# The dressed single-pole kernel and the sharing of oscillator strength

## Problem

In a closed-shell molecule one singlet Kohn–Sham single excitation $q$ is coupled to one singlet double excitation $D$.

**(a)** Derive the exchange–correlation kernel, the excitation energies and their strengths from the stationary states.

**(b)** Derive them again from the equations of motion, without using eigenvectors.

**(c)** State what each route assumes.

**(d)** Apply the result to a model of the $2\,^1A_g$ state of butadiene.

## Conventions and premises

Atomic units are used, so frequencies are energies. Numerical values are given in eV. The orbitals are real, and $\hat n(\mathbf r)$ is the spin-summed density operator. Time transforms are $\int d\tau\,e^{i\omega\tau}(\dots)$ with $\operatorname{Im}\omega>0$, and they are continued analytically to other $\omega$.

Three orthonormal Kohn–Sham states enter. The first is the ground-state determinant $\Phi_0$. The second is the singlet single excitation from orbital $\varphi_i$ to orbital $\varphi_a$,

$$\Phi_q=\frac{1}{\sqrt2}\sum_\sigma \hat b^\dagger_{a\sigma}\hat b_{i\sigma}\,\Phi_0 ,$$

with Kohn–Sham frequency $\omega_q=\varepsilon_a-\varepsilon_i$. Here $\hat b^\dagger$ and $\hat b$ create and annihilate electrons, and $\varepsilon$ denotes an orbital energy. The third state is the singlet double excitation $\Phi_D$.

Write $\rho_q=\varphi_i\varphi_a$. Each spin contributes $\rho_q/\sqrt2$ to the transition density of the single. The double differs from $\Phi_0$ in two spin orbitals, so by the Slater–Condon rules a one-body operator does not connect the two. Hence

$$\langle\Phi_q|\hat n(\mathbf r)|\Phi_0\rangle=\sqrt2\,\rho_q(\mathbf r),\qquad \langle\Phi_D|\hat n(\mathbf r)|\Phi_0\rangle=0. \tag{1}$$

The kernel is $f_{Hxc}=f_H+f_{xc}$ with $f_H=1/|\mathbf r-\mathbf r'|$. Its matrix element is defined by

$$(q|f|q)=\iint d\mathbf r\,d\mathbf r'\,\rho_q(\mathbf r)\,f(\mathbf r,\mathbf r')\,\rho_q(\mathbf r'),\qquad K(\omega)=2(q|f_{Hxc}(\omega)|q).$$

For the interacting Hamiltonian $\hat H$ put $H_{mn}=\langle\Phi_m|\hat H|\Phi_n\rangle$, and abbreviate

$$\omega_A=H_{qq}-H_{00},\qquad \omega_D=H_{DD}-H_{00},\qquad V=|H_{qD}|>0,$$

$$\Delta=\omega_A-\omega_D,\qquad R=\sqrt{\Delta^2+4|H_{qD}|^2}.$$

The sign of $\Phi_D$ is chosen so that $H_{qD}=V$.

A real one-body probe $\hat O=\sum_jO(\mathbf r_j)$ reaches an excited state $\Psi_n$, of excitation energy $\omega_n$, from the ground state $\Psi_0$ with the **strength** $S_n=|\langle\Psi_n|\hat O|\Psi_0\rangle|^2$. The **oscillator strength** for this probe is $\mathcal F_n=2\omega_nS_n$. For $O=x$ it is the dipole oscillator strength for polarisation along $x$. For the unmixed single, Eq. (1) gives

$$O_q=\sqrt2\int d\mathbf r\,\rho_q\,O,\qquad S_q=O_q^2 .$$

The premises are the following.

- **P1, truncation.** The interacting system and the Kohn–Sham system are both restricted to the span of $\Phi_0$, $\Phi_q$ and $\Phi_D$, and the response is taken to first order in the perturbation.
- **P2, unmixed ground state.** The elements $H_{0q}$ and $H_{0D}$ are set to zero. In addition $\omega_A>0$, $\omega_D>0$ and $V^2<\omega_A\omega_D$. The excited block of $\hat H-H_{00}$ is then positive definite, and $\Phi_0$ is the interacting ground state, with energy $H_{00}$.
- **P3, resonant response.** In both systems the part of the density response with poles at positive frequency is kept, and the antiresonant part is dropped. With a single Kohn–Sham transition this is the single-pole approximation.
- **P4, adiabatic part.** The frequency-independent kernel $f_{xc}^A$ reproduces the energy of the unmixed single:

$$\omega_q+2(q|f_H+f_{xc}^A|q)=H_{qq}-H_{00}=\omega_A. \tag{2}$$

## Result to be proved

Under P1 to P4 the kernel is

$$\boxed{\,2(q|f_{xc}(\omega)|q)=2(q|f_{xc}^A|q)+\frac{|H_{qD}|^2}{\omega-(H_{DD}-H_{00})}\,} \tag{3}$$

The single-pole equation $\omega=\omega_q+K(\omega)$ then has the two roots

$$\omega_\pm=\tfrac12(\omega_A+\omega_D)\pm\tfrac12R. \tag{4}$$

Their strengths are $S_\pm=Z_\pm S_q$, with the fractions

$$\boxed{\,Z_\pm=\left[1+\frac{|H_{qD}|^2}{(\omega_\pm-H_{DD}+H_{00})^2}\right]^{-1},\qquad Z_++Z_-=1\,} \tag{5}$$

Their oscillator strengths share the adiabatic value $\mathcal F_A=2\omega_AS_q$:

$$\mathcal F_\pm=\frac{\omega_\pm Z_\pm}{\omega_A}\,\mathcal F_A,\qquad \mathcal F_++\mathcal F_-=\mathcal F_A. \tag{6}$$

## (a) Route 1: stationary states and inversion of the Dyson equation

The method is to find the interacting states, build their response function and solve the Dyson equation for the kernel.

**Step 1. Diagonalise.** By P1 and P2 the excitation energies are the eigenvalues of $\hat H-H_{00}$ in the basis $(\Phi_q,\Phi_D)$:

$$\begin{pmatrix}\omega_A&V\\V&\omega_D\end{pmatrix}\begin{pmatrix}x_q\\x_D\end{pmatrix}=\omega\begin{pmatrix}x_q\\x_D\end{pmatrix}. \tag{7}$$

The characteristic polynomial is

$$(\omega-\omega_A)(\omega-\omega_D)-V^2=(\omega-\omega_+)(\omega-\omega_-), \tag{8}$$

with $\omega_\pm$ as in Eq. (4). Define the angle $0<\theta<\pi/2$ by $\cos2\theta=\Delta/R$ and $\sin2\theta=2|H_{qD}|/R$. The normalised eigenstates are

$$\Psi_+=\cos\theta\,\Phi_q+\sin\theta\,\Phi_D,\qquad \Psi_-=-\sin\theta\,\Phi_q+\cos\theta\,\Phi_D .$$

**Step 2. Find the strengths.** By Eq. (1) the double contributes nothing to a transition density, so

$$\langle\Psi_\pm|\hat n(\mathbf r)|\Phi_0\rangle=x_q^\pm\,\sqrt2\,\rho_q(\mathbf r).$$

Both transition densities have the shape of $\rho_q$. For every probe, therefore, $S_\pm=Z_\pm S_q$ with $Z_\pm=(x_q^\pm)^2$. Explicitly,

$$Z_+=\cos^2\theta=\tfrac12\left(1+\frac{\Delta}{R}\right),\qquad Z_-=\sin^2\theta=\tfrac12\left(1-\frac{\Delta}{R}\right). \tag{9}$$

These add to one. The second row of Eq. (7) gives $x_D=Vx_q/(\omega_\pm-\omega_D)$. The normalisation $x_q^2+x_D^2=1$ then reads

$$Z_\pm\left[1+\frac{V^2}{(\omega_\pm-\omega_D)^2}\right]=1,$$

which is Eq. (5).

Since $Z_+-Z_-=\Delta/R$, Eqs. (4) and (9) give two weighted means:

$$Z_+\omega_++Z_-\omega_-=\tfrac12(\omega_A+\omega_D)+\tfrac12\Delta=\omega_A, \tag{10}$$

$$Z_+\omega_-+Z_-\omega_+=\tfrac12(\omega_A+\omega_D)-\tfrac12\Delta=\omega_D. \tag{11}$$

By definition $\mathcal F_\pm=2\omega_\pm Z_\pm S_q$. Multiplying Eq. (10) by $2S_q$ proves Eq. (6).

**Step 3. Build the two response functions.** The resonant part of the Lehmann representation is

$$\chi(\mathbf r,\mathbf r',\omega)=\sum_n\frac{\langle\Psi_0|\hat n(\mathbf r)|\Psi_n\rangle\langle\Psi_n|\hat n(\mathbf r')|\Psi_0\rangle}{\omega-\omega_n}.$$

In the Kohn–Sham system the excited eigenstates are $\Phi_q$ and $\Phi_D$, and the term of the double vanishes by Eq. (1). Thus

$$\chi_s=2\rho_q(\mathbf r)\rho_q(\mathbf r')\,g_s(\omega),\qquad g_s=\frac{1}{\omega-\omega_q}.$$

In the interacting system both states contribute:

$$\chi=2\rho_q(\mathbf r)\rho_q(\mathbf r')\,g(\omega),\qquad g=\frac{Z_+}{\omega-\omega_+}+\frac{Z_-}{\omega-\omega_-}.$$

Put $g$ over a common denominator. The numerator is $(Z_++Z_-)\,\omega-(Z_+\omega_-+Z_-\omega_+)$, which equals $\omega-\omega_D$ by Eq. (11). The denominator is Eq. (8). Therefore

$$g(\omega)=\frac{\omega-\omega_D}{(\omega-\omega_A)(\omega-\omega_D)-V^2}. \tag{12}$$

**Step 4. Invert the Dyson equation.** The kernel is defined by $\chi=\chi_s+\chi_s f_{Hxc}\,\chi$, where each product includes a spatial integration. The two inner integrations in the last term produce $(q|f_{Hxc}|q)$, so that term equals

$$4\rho_q(\mathbf r)\rho_q(\mathbf r')\,g_s\,(q|f_{Hxc}|q)\,g .$$

Cancelling the common factor $2\rho_q(\mathbf r)\rho_q(\mathbf r')$ leaves the scalar equation $g=g_s+g_sKg$. Division by $g_sg$ gives

$$\frac1{g(\omega)}=\omega-\omega_q-K(\omega). \tag{13}$$

The poles of $g$ are thus the roots of the single-pole equation. From Eq. (12),

$$\frac1{g(\omega)}=\omega-\omega_A-\frac{V^2}{\omega-\omega_D}.$$

Comparison with Eq. (13) gives

$$K(\omega)=\omega_A-\omega_q+\frac{V^2}{\omega-\omega_D}. \tag{14}$$

By Eq. (2), $\omega_A-\omega_q=2(q|f_H+f_{xc}^A|q)$. Subtracting the Hartree element $2(q|f_H|q)$ from both sides of Eq. (14) proves Eq. (3).

**Consequence.** With the constant kernel $K=\omega_A-\omega_q$, Eq. (13) gives one pole at $\omega_A$ with unit residue. Its oscillator strength is the $\mathcal F_A$ of Eq. (6). Any other constant $K$ also gives one pole, so two poles require a frequency-dependent kernel. The pole of that kernel lies at $\omega_D$, where the interacting response (12) vanishes.

## (b) Route 2: equations of motion and a memory kernel

The method is to eliminate the amplitude of the double from the time-dependent Schrödinger equation, and to find the Kohn–Sham potential that produces the same density. No result of part (a) is used.

**Step 1. Write the amplitude equations.** The system is in $\Phi_0$ until a weak potential $v(\mathbf r,t)$ starts to act at $t=0$. To first order the coefficient of $\Phi_0$ changes by a phase, which drops out of the density. Apart from that phase,

$$\Psi(t)=e^{-iH_{00}t}\left[\Phi_0+c_q(t)\,\Phi_q+c_D(t)\,\Phi_D\right].$$

Both amplitudes vanish initially and are of first order in $v$. By Eq. (1) the potential drives the single through

$$u(t)=\sqrt2\int d\mathbf r\,\rho_q(\mathbf r)\,v(\mathbf r,t),$$

and it has no first-order driving term for the double. Projecting the Schrödinger equation on $\Phi_q$ and $\Phi_D$ gives

$$i\dot c_q=\omega_Ac_q+Vc_D+u,\qquad i\dot c_D=\omega_Dc_D+Vc_q. \tag{15}$$

The density change is

$$\delta n(\mathbf r,t)=\sqrt2\,\rho_q(\mathbf r)\left[c_q(t)+c_q^*(t)\right]. \tag{16}$$

The term in $c_q$ is the resonant part, and the term in $c_q^*$ is the antiresonant part.

**Step 2. Eliminate the double.** With the integrating factor $e^{i\omega_Dt}$ and $c_D(0)=0$, the second of Eqs. (15) has the solution

$$c_D(t)=-iV\int_0^tdt'\,e^{-i\omega_D(t-t')}\,c_q(t').$$

Inserting it into the first gives a closed equation for the single:

$$i\dot c_q=\omega_Ac_q-iV^2\int_0^tdt'\,e^{-i\omega_D(t-t')}\,c_q(t')+u. \tag{17}$$

**Step 3. Write the Kohn–Sham equation.** The Kohn–Sham Hamiltonian is a one-body operator, so its double is not driven at first order. Call the amplitude of its single $c_s(t)$. By P3 the kernel acts on the resonant density $\sqrt2\,\rho_qc_s$, and it induces the potential

$$\delta v_{Hxc}(\mathbf r,t)=\int_0^tdt'\int d\mathbf r'\,f_{Hxc}(\mathbf r,\mathbf r',t-t')\,\sqrt2\,\rho_q(\mathbf r')\,c_s(t').$$

The matrix element of this potential between $\Phi_q$ and $\Phi_0$ brings a second factor $\sqrt2\,\rho_q$. With $k(\tau)=2(q|f_{Hxc}(\tau)|q)$ the amplitude obeys

$$i\dot c_s=\omega_qc_s+\int_0^tdt'\,k(t-t')\,c_s(t')+u. \tag{18}$$

An instantaneous term $\delta(\tau)$ in $k$ is counted with its full weight in this integral.

**Step 4. Require equal densities.** The Kohn–Sham system must reproduce the resonant density, so $c_s=c_q$ for every drive $u$. By linearity the drive may be taken complex. Any smooth history $c_q(t)$ that starts from zero can then be produced, because Eq. (17) can be read as the definition of the required $u$. The operators acting on the amplitude in Eqs. (17) and (18) must therefore be equal:

$$k(\tau)=(\omega_A-\omega_q)\,\delta(\tau)-iV^2\,\Theta(\tau)\,e^{-i\omega_D\tau}, \tag{19}$$

where $\Theta$ is the unit step function. The first term is instantaneous. The second is a memory of the earlier density, oscillating at the frequency of the unmixed double.

For $\operatorname{Im}\omega>0$,

$$-i\int_0^\infty d\tau\,e^{i(\omega-\omega_D)\tau}=\frac{1}{\omega-\omega_D}.$$

The transform of Eq. (19) is thus

$$K(\omega)=\omega_A-\omega_q+\frac{V^2}{\omega-\omega_D}.$$

Using Eq. (2) and removing the Hartree element gives Eq. (3).

**Step 5. Find the frequencies from a kick.** Apply $v=\kappa\,O(\mathbf r)\,\delta(t)$ with small $\kappa$, so that $u=\kappa O_q\delta(t)$. Integrating Eq. (17) across the kick gives $c_q(0^+)=-i\kappa O_q$. Write $c_q=-i\kappa O_q\,C(t)$ for $t>0$. The memory integral vanishes at $t=0^+$, so

$$C(0^+)=1,\qquad i\dot C(0^+)=\omega_A. \tag{20}$$

Let $\tilde C(\omega)$ be the transform of $C$ over $t>0$. Integration by parts turns $i\dot C$ into $\omega\tilde C-i$, and the convolution becomes a product. Hence

$$\tilde C(\omega)=\frac{i}{\Lambda(\omega)},\qquad \Lambda(\omega)=\omega-\omega_q-K(\omega)=\omega-\omega_A-\frac{V^2}{\omega-\omega_D}.$$

For real $\omega\ne\omega_D$ the slope is

$$\Lambda'(\omega)=1-K'(\omega)=1+\frac{V^2}{(\omega-\omega_D)^2}>0. \tag{21}$$

On each side of $\omega_D$ the function $\Lambda$ rises from $-\infty$ to $+\infty$, so it has one simple zero on each side. There are no others, because $(\omega-\omega_D)\Lambda$ is a quadratic polynomial. Solving that quadratic gives Eq. (4).

**Step 6. Find the strengths from the residues.** The inverse transform runs along a line above the real axis. For $t>0$ the contour is closed clockwise in the lower half-plane, and the residue theorem gives

$$C(t)=\frac1{2\pi}\int d\omega\,\frac{i\,e^{-i\omega t}}{\Lambda(\omega)}=\sum_\pm Z_\pm e^{-i\omega_\pm t},\qquad Z_\pm=\frac{1}{1-K'(\omega_\pm)}. \tag{22}$$

By Eq. (21) these residues have the form stated in Eq. (5). Inserting Eq. (22) into the initial conditions (20) gives

$$Z_++Z_-=1,\qquad \omega_+Z_++\omega_-Z_-=\omega_A .$$

It remains to identify the residues as strength fractions. By Eq. (16) the probe responds to the kick with

$$\delta\langle\hat O\rangle=O_q\,(c_q+c_q^*)=-2\kappa S_q\sum_\pm Z_\pm\sin\omega_\pm t .$$

The Kubo formula for the same kick is $\delta\langle\hat O\rangle=-2\kappa\sum_nS_n\sin\omega_nt$. Comparison gives $S_\pm=Z_\pm S_q$, which completes Eq. (5). The relation $\sum_\pm\omega_\pm Z_\pm=\omega_A$ then gives Eq. (6).

**Consequence.** The initial slope of the signal is $-\kappa(\mathcal F_++\mathcal F_-)$. Immediately after the kick the double has zero amplitude, so this slope does not depend on $V$. The coupling therefore redistributes the oscillator strength and leaves its sum unchanged.

## (c) What each route assumes

Both routes rest on P1 to P4, which enter at different places.

| Premise | Route 1 | Route 2 |
|---|---|---|
| P1 | Each Lehmann sum runs over two excited states | Two amplitudes describe the excited part of the state |
| P2 | $\Psi_0=\Phi_0$, so both transition densities are proportional to $\rho_q$ | $\Phi_0$ is stationary before the drive, and the double has no source term |
| P3 | Terms with poles at $-\omega_n$ are dropped | The kernel acts on $c_s$, and $c_s^*$ is dropped |
| P4 | Names the constant in Eq. (14) | Names the instantaneous term in Eq. (19) |

**Route 1** also assumes the Lehmann representation for a nondegenerate ground state, and a Dyson equation connecting $\chi_s$ with $\chi$. It divides by $g$, so the kernel is obtained for $\omega\neq\omega_D$. The fractions add to one because the change of basis from $(\Phi_q,\Phi_D)$ to $(\Psi_+,\Psi_-)$ is orthogonal.

**Route 2** also assumes a Kohn–Sham system that starts in $\Phi_0$ and reproduces the density through a causal kernel depending on the time difference. It needs the initial condition $c_D(0)=0$. A nonzero value would add $Vc_D(0)e^{-i\omega_Dt}$ to Eq. (17), a term that is independent of the history of $c_q$ and cannot be absorbed into $k$. The fractions add to one because $C(0^+)=1$.

**Neither route derives P4.** Without it both still give Eq. (14), the roots and the fractions in terms of the elements of $\hat H$. With it, $2(q|f_{xc}^A|q)$ is the limit of Eq. (3) for $|\omega|\to\infty$. The value of Eq. (3) at $\omega=0$ is lower by $V^2/\omega_D$. Referred to that static value, the same kernel reads

$$2(q|f_{xc}(\omega)|q)=2(q|f_{xc}(0)|q)+\frac{V^2\,\omega}{\omega_D\,(\omega-\omega_D)} .$$

**Both routes fix one matrix element.** Adding a kernel $w$ with $(q|w|q)=0$ changes neither Eq. (13) nor Eq. (18), so the spatial form of $f_{xc}$ is left open.

**Both routes conserve the adiabatic oscillator strength.** The sum in Eq. (6) is $2\omega_AS_q$. It equals the Kohn–Sham value $2\omega_qS_q$ multiplied by $\omega_A/\omega_q$.

## (d) A model of the $2\,^1A_g$ state of butadiene

**Symmetry.** Take a planar four-site $\pi$ chain with the assumed point group $C_{2h}$. Its orbitals $\varphi_1,\dots,\varphi_4$, in order of rising energy, are assigned the species $a_u$, $b_g$, $a_u$, $b_g$. The lowest two are doubly occupied in the ground state $1\,^1A_g$.

Let $q$ be $\varphi_1\to\varphi_3$, of symmetry $a_u\otimes a_u=A_g$. Let $D$ be $\varphi_2^2\to\varphi_3^2$, which is a closed shell and also $A_g$. The two configurations differ in two spin orbitals, so the electron repulsion can couple them. The single $\varphi_2\to\varphi_4$ has the same symmetry and is excluded by P1. The lower root is then the $2\,^1A_g$ state of the model.

The product $\rho_q=\varphi_1\varphi_3$ is even under inversion. With the origin at the inversion centre, $O_q=0$ for $O=x$, $y$ or $z$, and both roots have zero dipole oscillator strength. The fractions apply to any probe with $S_q\neq0$. Symmetry allows this for a totally symmetric probe such as $O=x^2$.

**Parameters.** The following values are assumed, and the results belong to the model.

- Kohn–Sham frequency $\omega_q$: 6.5 eV
- Adiabatic correction $2(q|f_H+f_{xc}^A|q)$: 0.5 eV
- Unmixed double $\omega_D$: 8.0 eV
- Coupling $V$: 0.8 eV

Equation (2) puts the adiabatic excitation $\omega_A$ at 7.00 eV. The detuning $\Delta$ is -1.00 eV, and the splitting $R$ is 1.887 eV. Equations (3) to (6) give the table.

| Quantity | Lower root ($2\,^1A_g$) | Upper root |
|---|---|---|
| Energy $\omega_\pm$ (eV) | 6.557 | 8.443 |
| Dressing term $V^2/(\omega_\pm-\omega_D)$ (eV) | −0.443 | 1.44 |
| Strength fraction $Z_\pm$ | 0.765 | 0.235 |
| Oscillator-strength fraction $\omega_\pm Z_\pm/\omega_A$ | 0.717 | 0.283 |

In each column the energy equals $\omega_A$ plus the dressing term, as the single-pole equation requires. Each of the last two rows adds to one. The two rows differ because the oscillator strength contains the excitation energy as a factor.

The dressing lowers the $2\,^1A_g$ state of the model by 0.443 eV from the adiabatic value. Because $\Delta<0$, Eq. (9) gives this state the larger strength fraction. The weight of the double in it is $1-Z_-$, or 23.5 per cent.

**Limits.** At $\Delta=0$, Eqs. (4) and (9) give $\omega_\pm=\omega_A\pm V$ and $Z_\pm=\tfrac12$, so the strength is shared equally. For $V\ll|\Delta|$, expand $R=|\Delta|+2|H_{qD}|^2/|\Delta|+\dots$ to second order in $V$. One root then lies at $\omega_A+V^2/\Delta$ with fraction $1-V^2/\Delta^2$, and the other at $\omega_D-V^2/\Delta$ with fraction $V^2/\Delta^2$. As $V\to0$ the second root loses its strength, and the response reduces to the adiabatic single pole at $\omega_A$.

The plot below connects these limits by showing the fractions $Z_\pm$ and $\mathcal F_\pm/\mathcal F_A$ as $\omega_D$ is varied, with $\omega_A$ held at 7.00 eV and $V$ at 0.8 eV; the model of butadiene lies at $\omega_D$ = 8.0 eV. As the double moves up through $\omega_A$, the strength passes from the upper root to the lower one over a range of a few times $V$, while each pair of fractions adds to one. Because $\omega_-<\omega_A<\omega_+$, the oscillator-strength fraction lies below $Z_-$ for the lower root and above $Z_+$ for the upper root.

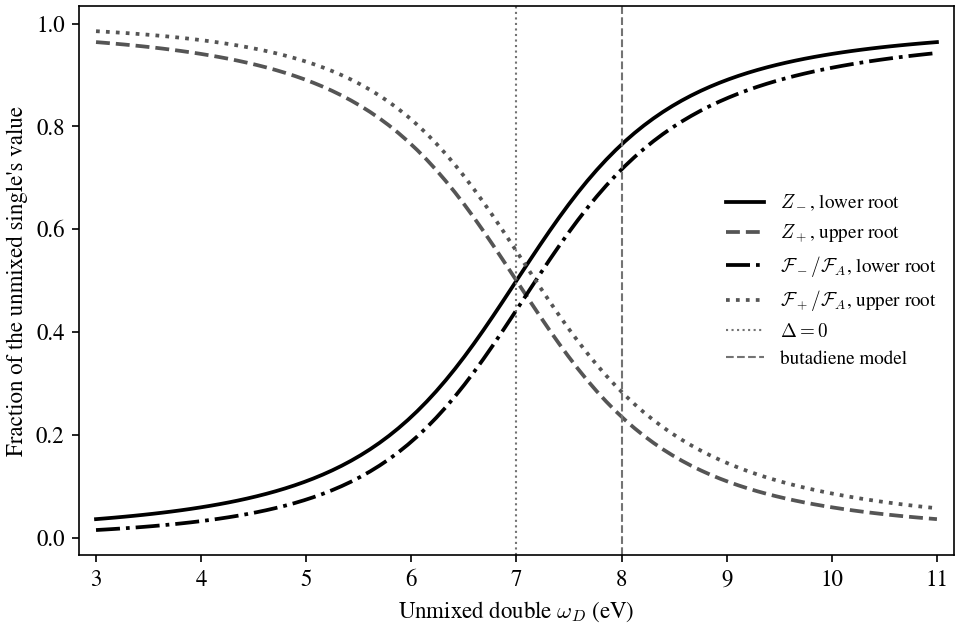

